# The configuration-averaged diagonal as a spin-conserving preconditioner: how nitrogen $2p^3$ responds

A direct configuration-interaction (CI) iteration divides each residual by a diagonal approximation to the Hamiltonian. For the $2p^3$ shell of nitrogen, how do that diagonal and the spin of the resulting vector respond when the spin projection, the orbitals or the energy denominator is changed? At each **Predict** stop, settle on an answer before reading on.

## Premises

The Hamiltonian $H$ is spin-free, so it commutes with $S^2$. Spin is measured in units of $\hbar$. Determinants are built from one orthonormal set of spatial orbitals $\varphi_i$, shared by both spins and written in a fixed orbital order.

A *configuration* is a list of spatial occupations $\nu_i=0,1,2$. Its $n$ singly occupied orbitals, the open shells, hold $a$ electrons of spin $\alpha$ and $b$ of spin $\beta$, so $n=a+b$ and $M_S=(a-b)/2$. The CI space has a fixed $M_S$ and contains all $\binom{n}{a}$ determinants of every configuration that it includes.

The one-electron integrals are $h_{ij}$. The Coulomb integral $J_{ij}$ is the repulsion between the densities $|\varphi_i|^2$ and $|\varphi_j|^2$. The exchange integral is the self-repulsion of the pair density $\rho_{ij}=\varphi_i^*\varphi_j$:

$$K_{ij}=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{\rho_{ij}^*(\mathbf r)\,\rho_{ij}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

One Davidson step takes a normalized vector $c$ and forms its energy $\theta$, its residual $r$ and a correction $t$:

$$\theta=\langle c|H|c\rangle,\qquad r=(H-\theta)c,\qquad t=(\theta-D)^{-1}r. \tag{1}$$

The preconditioner $D$ is diagonal in the determinant basis, and $\theta$ is taken to differ from each of its entries. The correction is orthogonalized against the earlier vectors and added to them. The lowest eigenvector of $H$ in the enlarged subspace becomes the next $c$.

## Step 1: Average the diagonal

By the Slater–Condon rules, determinant $k$ has the diagonal element

$$d_k=\sum_i\nu_ih_{ii}+\sum_{i\ \text{closed}}J_{ii}+\sum_{i<j}\nu_i\nu_jJ_{ij}-\sum_{i<j}m_{ij}K_{ij},$$

where $m_{ij}$ counts the same-spin electron pairs with one electron in orbital $i$ and the other in $j$.

> **Predict.** Which terms can differ between two determinants of one configuration?

The first three sums are fixed by the occupations. Two closed shells have $m_{ij}=2$, and a closed shell with an open shell has $m_{ij}=1$ for either spin of the open shell. Two open shells have $m_{ij}=1$ if their spins are parallel and $m_{ij}=0$ otherwise. This last exchange is therefore the one part that can vary. Collect everything else in the spin-free energy $E_0$ of the configuration:

$$d_k=E_0-\sum_{\substack{i<j\ \text{open}\\ \text{parallel}}}K_{ij}.$$

Any permutation of the open shells maps the set of determinants onto itself, so every pair of open shells is parallel in the same fraction $f$ of the determinants. Each determinant has $\binom a2+\binom b2$ parallel pairs among $\binom n2$ pairs. For $n\ge2$ the mean of $d_k$ is therefore

$$\bar E=E_0-f\sum_{i<j\ \text{open}}K_{ij},\qquad f=\frac{\binom a2+\binom b2}{\binom{a+b}{2}}=\frac12+\frac{4M_S^2-n}{2n(n-1)}. \tag{2}$$

For $n<2$ the sum is empty and $\bar E=E_0$. The true diagonal $D_{\rm true}$ has the entries $d_k$. The averaged diagonal $D_{\rm avg}$ gives every determinant the value $\bar E$ of its configuration.

## Step 2: Commute it with the spin

Let $P_{ij}$ exchange the spins in open shells $i$ and $j$. With the fixed orbital order, two determinants related by one such exchange have the matrix element $-K_{ij}$, and those further apart have none. Together with $P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j$ for the spins $\mathbf s_i$ of the open shells, this gives, within one configuration,

$$H=E_0-\sum_{i<j\ \text{open}}K_{ij}P_{ij},\qquad S^2=\frac{n(4-n)}{4}+\sum_{i<j\ \text{open}}P_{ij}. \tag{3}$$

The operator $S^2$ changes no spatial occupation, so it has no elements between different configurations.

> **Predict.** What must a diagonal matrix satisfy to commute with $S^2$?

For a diagonal matrix with entries $D_k$,

$$[D,S^2]_{kl}=(D_k-D_l)\,(S^2)_{kl}.$$

The commutator vanishes when determinants related by one spin exchange have equal entries. A chain of exchanges links any two determinants of a configuration. Hence **a diagonal matrix commutes with $S^2$ if and only if it is constant within each configuration.** The averaged diagonal meets this condition by construction. The true diagonal fails it as soon as two $d_k$ of one configuration differ.

If $c$ has spin $S$, so has $r$, because $H$ commutes with $S^2$. With $D_{\rm avg}$ in Eq. (1), $t$ has spin $S$ too. Orthogonalization and subspace diagonalization form linear combinations of these vectors, so the whole iteration keeps the spin of its starting vector.

## Step 3: Measure the leak for three open shells

Take $n=3$ and $M_S=\tfrac12$, for which $f=\tfrac13$. Let determinant $k=1,2,3$ have its $\beta$ electron in orbital $k$. Equation (3) becomes

$$H=E_0-\begin{pmatrix}K_{23}&K_{12}&K_{13}\\K_{12}&K_{13}&K_{23}\\K_{13}&K_{23}&K_{12}\end{pmatrix},\qquad S^2=\frac34+\begin{pmatrix}1&1&1\\1&1&1\\1&1&1\end{pmatrix},$$

where a scalar stands for that multiple of the unit matrix. The quartet $Q$, with $S^2=\tfrac{15}{4}$, and two doublets $A$ and $B$, with $S^2=\tfrac34$, are

$$Q=\frac{(1,1,1)}{\sqrt3},\qquad A=\frac{(1,1,-2)}{\sqrt6},\qquad B=\frac{(1,-1,0)}{\sqrt2}.$$

From here on let $K_{13}=K_{23}=K'$ and $K_{12}=K'+\delta$. The three vectors are then eigenvectors of the block, with

$$E_Q=E_0-3\cdot K'-\delta,\qquad E_A=E_0-\delta,\qquad E_B=E_0+\delta. \tag{4}$$

The average is $\bar E=E_0-K'-\delta/3$, and the true diagonal is $\bar E+\delta\,(\tfrac13,\tfrac13,-\tfrac23)$.

As a probe, let this configuration be part of a larger CI space, and let the part of the residual that lies in it be $A$. Define the gap $\Delta=\bar E-\theta$ and take $\Delta>2|\delta|/3$.

> **Predict.** Does the quartet weight of the correction start at first or at second order in $\delta/\Delta$?

Divide the components of $A$ by $\Delta+\delta/3$, $\Delta+\delta/3$ and $\Delta-2\delta/3$, and clear the denominators:

$$t\propto\Delta\,(1,1,-2)-\tfrac23\delta\,(1,1,1)\propto A+\eta\,Q.$$

The quartet amplitude $\eta$, the quartet weight $w$ and the spin of this part of the correction are

$$\eta=-\frac{\sqrt2\,\delta}{3\Delta},\qquad w=\frac{\eta^2}{1+\eta^2}=\frac{2\delta^2}{9\Delta^2+2\delta^2},\qquad\langle S^2\rangle=\frac34+3w. \tag{5}$$

The amplitude is of first order and the weight of second order. With $D_{\rm avg}$ all three components are divided by $\Delta$, and $w=0$ for any $\delta$.

## Step 4: Set up the nitrogen model

The model atom has a fixed spherical $1s^22s^2$ core and three real orbitals $p_x,p_y,p_z$, numbered 1, 2, 3. They share the normalized radial function $R(r)\propto r\,e^{-\zeta r}$, with the radius $r$ in bohr. The exponent $\zeta$ = 2.0 and the probe gap $\Delta$ = 5 eV are assumed parameters, so all numbers below belong to this model. The gap is held fixed unless a change says otherwise.

The pair density $p_xp_y$ is $R^2$ times $3xy/(4\pi r^2)$, a pure $l=2$ function. The multipole expansion of the Coulomb interaction then leaves one term, with the angular factor

$$\frac{4\pi}{5}\int\left(\frac{3xy}{4\pi r^2}\right)^2d\Omega=\frac{3}{25}$$

and the radial factor

$$F^{(2)}=E_h\iint R^2(r)R^2(r')\,\frac{r_<^2}{r_>^3}\,r^2r'^2\,dr\,dr'=\frac{45}{256}\,\zeta E_h.$$

Here $E_h$ is the hartree, and $r_<$ and $r_>$ are the smaller and larger radius. The exchange integral $K=\tfrac{3}{25}F^{(2)}$ is proportional to $\zeta$ and equals 1.15 eV.

> **Predict.** Does the true diagonal mix doublet and quartet in this reference case?

It does not. Rotations carry the three pair densities into each other, so $K_{xy}=K_{xz}=K_{yz}=K$ and $\delta=0$. Write $E_r$ for the spin-free energy of this real-orbital configuration. Both diagonals equal $E_r-K$. By Eq. (4) the quartet ${}^4S$ lies at $E_r-3\cdot K$, which is 3.44 eV below the two doublets at $E_r$.

The terms of $2p^3$ are ${}^4S$, ${}^2D$ and ${}^2P$, all of odd parity. The configuration $p_xp_yp_z$ changes sign under each of the three coordinate reflections, whereas a real component of ${}^2P$ changes sign under one of them. Both doublets at $E_r$ therefore belong to ${}^2D$.

## Change 1: Alter the spin count

> **Predict.** Raise $M_S$ from $\tfrac12$ to $\tfrac32$. Does $\bar E$ rise or fall, and by what multiple of $K$?

**Reasoning.** Flipping the $\beta$ electron turns one parallel pair into three. Each parallel pair lowers the diagonal by $K$, so $\bar E$ should fall by $2\cdot K$.

**Calculation.** Equation (2) takes $f$ from $\tfrac13$ to 1. The change is $-\tfrac23\,(K+K+K)=-2\cdot K$, or −2.30 eV. The block now holds one determinant, and $\bar E=E_r-3\cdot K$ is the quartet energy. The quartet itself has not moved. Being a trace divided by a dimension, $\bar E$ is the mean eigenvalue of the block, and the two doublets have left that mean.

> **Predict.** Return to $M_S=\tfrac12$ and promote a $2s$ electron to an empty $s$ orbital, keeping the $2p$ orbitals. Does the exchange among the $2p$ orbitals count for more or less in $\bar E$?

**Reasoning.** Fixing the spin of one open shell removes one electron of that spin from those left for its partner. This depletion matters less among five open shells than among three, so $f$ should rise toward $\tfrac12$.

**Calculation.** At $M_S=\tfrac12$, Eq. (2) reduces to $f=(n-1)/(2n)$, which is $\tfrac25$ for $n=5$. The contribution of the three $2p$ pairs goes from $-K$ to $-\tfrac65K$, a change of −0.230 eV. The new configuration also has its own $E_0$ and seven further open-shell pairs, each with the same weight $f$.

## Change 2: Use complex orbitals

Replace the real orbitals by $p_\pm=(p_x\pm ip_y)/\sqrt2$ and $p_0=p_z$, numbered in the order $p_+,p_-,p_0$. They span the same space as before, so the term energies of $2p^3$ stay fixed.

> **Predict.** Does the true diagonal still commute with $S^2$? Which way does $\bar E$ move?

**Reasoning.** The self-repulsion of a complex pair density is the sum of those of its real and imaginary parts. The densities are

$$\rho_{+0}=\frac{p_xp_z-ip_yp_z}{\sqrt2},\qquad\rho_{+-}=\frac{p_x^2-p_y^2}{2}-ip_xp_y,$$

and $\rho_{-0}$ is the complex conjugate of $\rho_{+0}$. The first has the self-repulsion $K/2+K/2=K$. The real part of the second is $p_xp_y$ rotated by $\pi/4$ about the $z$ axis, so its self-repulsion is $K+K=2\cdot K$. Thus $K'=K$ and $\delta=K$, and the true diagonal should leak.

The exchange sum grows from $3\cdot K$ to $4\cdot K$, but $E_0$ changes as well. A unitary mixing of the three orbitals multiplies the all-$\alpha$ determinant by a phase, so $E_Q$ is unchanged. Since $\bar E=E_Q+\tfrac23\sum_{i<j}K_{ij}$, the average should *rise* by $\tfrac23\cdot K$.

**Calculation.** Keeping $E_Q=E_r-3\cdot K$ in Eq. (4) requires $E_0=E_r+K$. Then $E_A=E_r$ and $E_B=E_r+2\cdot K$. These three determinants make up the whole space of $2p^3$ with $M_S=\tfrac12$ and zero orbital angular momentum along $z$, which holds one state of each term. So $A$ is ${}^2D$ and $B$ is ${}^2P$.

| Quantity | Real orbitals | Complex orbitals |
|---|---|---|
| $d_1,d_2,d_3$, from $E_r$ | $-K,-K,-K$ | $0,0,-K$ |
| $\bar E-E_r$ in eV | −1.15 | −0.383 |
| $w$ with $D_{\rm true}$ | 0 | 0.0116 |
| $w$ with $D_{\rm avg}$ | 0 | 0 |

The average rises by 0.765 eV. With the true diagonal, Eq. (5) gives $\eta$ = −0.108 and $\langle S^2\rangle$ = 0.785 in place of $\tfrac34$. Whether the true diagonal conserves spin thus depends on the choice of orbitals, even when the spectrum is the same.

## Change 3: Give one orbital a different size

Return to real orbitals and give $p_z$ the exponent $\lambda\zeta$, leaving $p_x$ and $p_y$ alone. The orbitals remain orthogonal by reflection symmetry. Now $K_{12}=K$ and $K'=K_{xz}=K_{yz}$, so $\delta=K-K'$.

> **Predict.** For a slight contraction, $\lambda=1+\epsilon$ with small $\epsilon>0$, what are the signs of $\delta$ and $\eta$? Does $|\delta|$ keep growing as the contraction continues?

**Reasoning.** The product of the two radial functions is the square of a normalized radial function with the mean exponent $(1+\lambda)\zeta/2$, multiplied by the radial overlap

$$\sigma=\left(\frac{2\sqrt\lambda}{1+\lambda}\right)^5.$$

The mean exponent grows by the fraction $\epsilon/2$, and exchange is proportional to the exponent. The overlap has its maximum at $\lambda=1$ and does not change at first order. To leading order, therefore,

$$\delta\approx-\frac{K\epsilon}{2},\qquad\eta\approx\frac{\sqrt2\,\epsilon K}{6\Delta},\qquad w\approx\frac{K^2\epsilon^2}{18\Delta^2}.$$

Contraction should give a positive amplitude and expansion a negative one, and both should give a positive weight. For a strong contraction the falling overlap opposes the rising exponent.

**Calculation.** The exchange integral is quadratic in the pair density, so

$$K'=K\,\sigma^2\,\frac{1+\lambda}{2}=K\lambda^5\left(\frac{2}{1+\lambda}\right)^9. \tag{6}$$

Equations (5) and (6) give, for the true diagonal:

| $\lambda$ | $\delta$ to first order, meV | $\delta$ from Eq. (6), meV | $\eta$ | $w$ |
|---|---|---|---|---|
| 0.9 | 57.4 | 72.4 | −0.00683 | 4.66 × 10⁻⁵ |
| 1.1 | −57.4 | −43.8 | 0.00413 | 1.70 × 10⁻⁵ |
| 2.0 | −574 | 192 | −0.0181 | 3.29 × 10⁻⁴ |

The first two rows have the predicted signs, and their weights are less than a hundredth of the weight in Change 2. In the last row the sign is opposite to the first-order estimate. The reason follows from

$$\frac{d\ln K'}{d\lambda}=\frac{5-4\lambda}{\lambda(1+\lambda)}.$$

The integral $K'$ rises up to $\lambda=\tfrac54$ and then falls toward zero. It passes through $K$ a second time at $\lambda$ = 1.57. There the true diagonal commutes with $S^2$ again, although the three orbitals are not equivalent: the condition is equality of the exchange integrals.

The plot below follows the quartet amplitude $\eta$ of Eqs. (5) and (6) as $\lambda$ varies at fixed $\zeta$ = 2.0 and $\Delta$ = 5 eV. With the true diagonal, $\eta$ leaves the first-order line, peaks at $\lambda=\tfrac54$ and is positive only between its zeros at $\lambda=1$ and $\lambda$ = 1.57. With the averaged diagonal it vanishes for every $\lambda$.

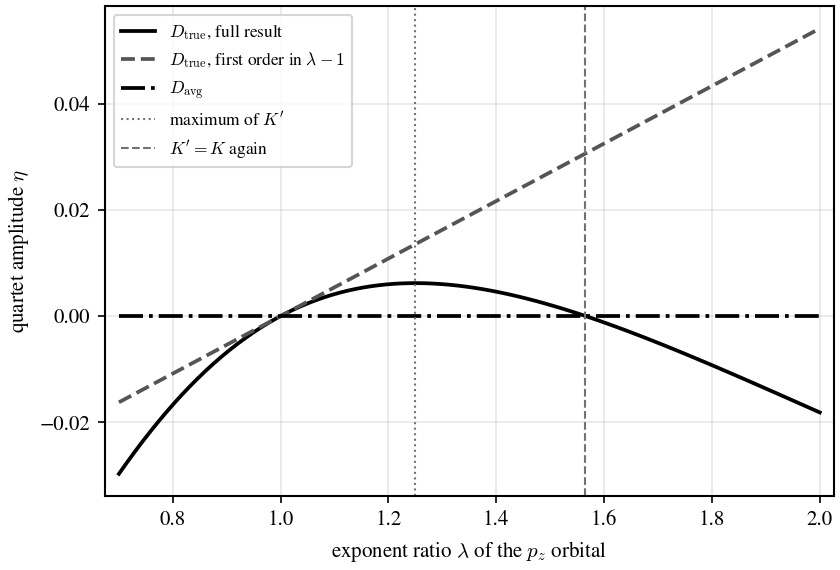

## Change 4: Alter the gap or the size of the whole shell

Take the complex orbitals of Change 2, for which $\delta=K$.

> **Predict.** What happens to $w$ if $\Delta$ is doubled? What if $\zeta$ is multiplied by 1.1 for all three orbitals at fixed $\Delta$? What if both are multiplied by that factor?

**Reasoning.** The amplitude depends on $K/\Delta$, and $K$ is proportional to $\zeta$. Doubling the gap halves $\eta$ and should cut the weight to about a quarter. Contracting the shell should raise the weight by about the square of the factor, that is by about 1.21. Scaling both should do nothing.

**Calculation.** If $\eta$ is multiplied by $s$, Eq. (5) gives a new weight $w'$ with

$$\frac{w'}{w}=\frac{s^2}{1+(s^2-1)\,w}.$$

| Change | $s$ | $w'$ | $w'/w$ |
|---|---|---|---|
| $\Delta$ doubled | $\tfrac12$ | 0.00292 | 0.252 |
| $\zeta$ scaled | 1.1 | 0.0140 | 1.207 |
| both scaled | 1 | 0.0116 | 1 |

The first ratio lies slightly above $\tfrac14$ and the second slightly below $s^2$, as the denominator requires. For $\delta\ne0$ no finite gap removes the leak of the true diagonal, whereas the averaged diagonal gives zero in every row.

## Change 5: Swap the preconditioner in a full iteration

Drop the probe and its assumed gap, and let the three complex-orbital determinants be the whole CI space. Measure energies from $E_r$ in units of $K$:

$$H=\begin{pmatrix}0&-2&-1\\-2&0&-1\\-1&-1&-1\end{pmatrix},\qquad E_Q=-3,\quad E_A=0,\quad E_B=2.$$

Start from the doublet $c=(A+B)/\sqrt2$. Its energy is $\theta=1$, and its residual is the unit vector $u=(B-A)/\sqrt2$.

> **Predict.** At which energy does the iteration end with $D_{\rm avg}$, and at which with $D_{\rm true}$?

**Reasoning.** With $D_{\rm avg}$ the search stays among the doublets, so the variational principle keeps its energy at or above $E_A$. With $D_{\rm true}$ the subspace can acquire a component along $Q$, and the lower bound becomes $E_Q$. If two corrections fill the three-dimensional space, the final energy should be lower by $3\cdot K$.

**Calculation with the averaged diagonal.** Here $D_{\rm avg}=-\tfrac13$ and $t=\tfrac34u$. The vectors $c$ and $u$ span the doublet space. One step gives the ${}^2D$ state with energy 0 and zero residual.

**Calculation with the true diagonal.** The denominators $\theta-d_k$ are 1, 1 and 2, so

$$t=\frac1{\sqrt2}\left(B-\frac23A-\frac{\sqrt2}{6}Q\right).$$

Removing the component along $c$ leaves $(5u-Q)/6$. The new basis vector is $v=(5u-Q)/\sqrt{26}$, with quartet weight $\tfrac1{26}$. In the basis $c,v$ the Hamiltonian is

$$\begin{pmatrix}1&5/\sqrt{26}\\5/\sqrt{26}&11/13\end{pmatrix}.$$

> **Predict.** Without solving for the roots, decide whether the lower one lies above or below the lowest doublet.

The determinant is $-\tfrac3{26}$, so one root is negative and lies below the lowest doublet. This root is

$$\theta_1=\frac{12}{13}-\sqrt{\frac1{13^2}+\frac{25}{26}},$$

which equals −0.0605. Its eigenvector is proportional to $c+yv$, with $y=\sqrt{26}\,(\theta_1-1)/5$, and has

$$\langle S^2\rangle=\frac34+\frac{3y^2}{26\,(1+y^2)}.$$

The next residual is nonzero, because $\theta_1$ is not an eigenvalue of the full matrix. It is orthogonal to $c$ and $v$, so it points along $g=(u+5Q)/\sqrt{26}$. This vector has weight $\tfrac7{13}$ on the first two determinants together and $\tfrac6{13}$ on the third. The overlap of the next correction with $g$ is thus proportional to

$$\frac{7}{13\,\theta_1}+\frac{6}{13\,(\theta_1+1)}.$$

This would vanish at $\theta_1=-\tfrac7{13}$, which is not the root found. The second correction therefore completes the space, and the lowest eigenvector is the quartet.

| Stage | $\theta-E_r$ in eV | $\langle S^2\rangle$ |
|---|---|---|
| start | 1.15 | $\tfrac34$ |
| $D_{\rm avg}$, one step, converged | 0 | $\tfrac34$ |
| $D_{\rm true}$, one step | −0.0695 | 0.812 |
| $D_{\rm true}$, two steps, converged | −3.44 | $\tfrac{15}{4}$ |

Changing $\zeta$ multiplies the energy column by a common factor and leaves the spin column unchanged, since $H-E_r$ is $K$ times a fixed matrix. For any exponent, this doublet start ends on ${}^2D$ with the averaged diagonal and on ${}^4S$ with the true one.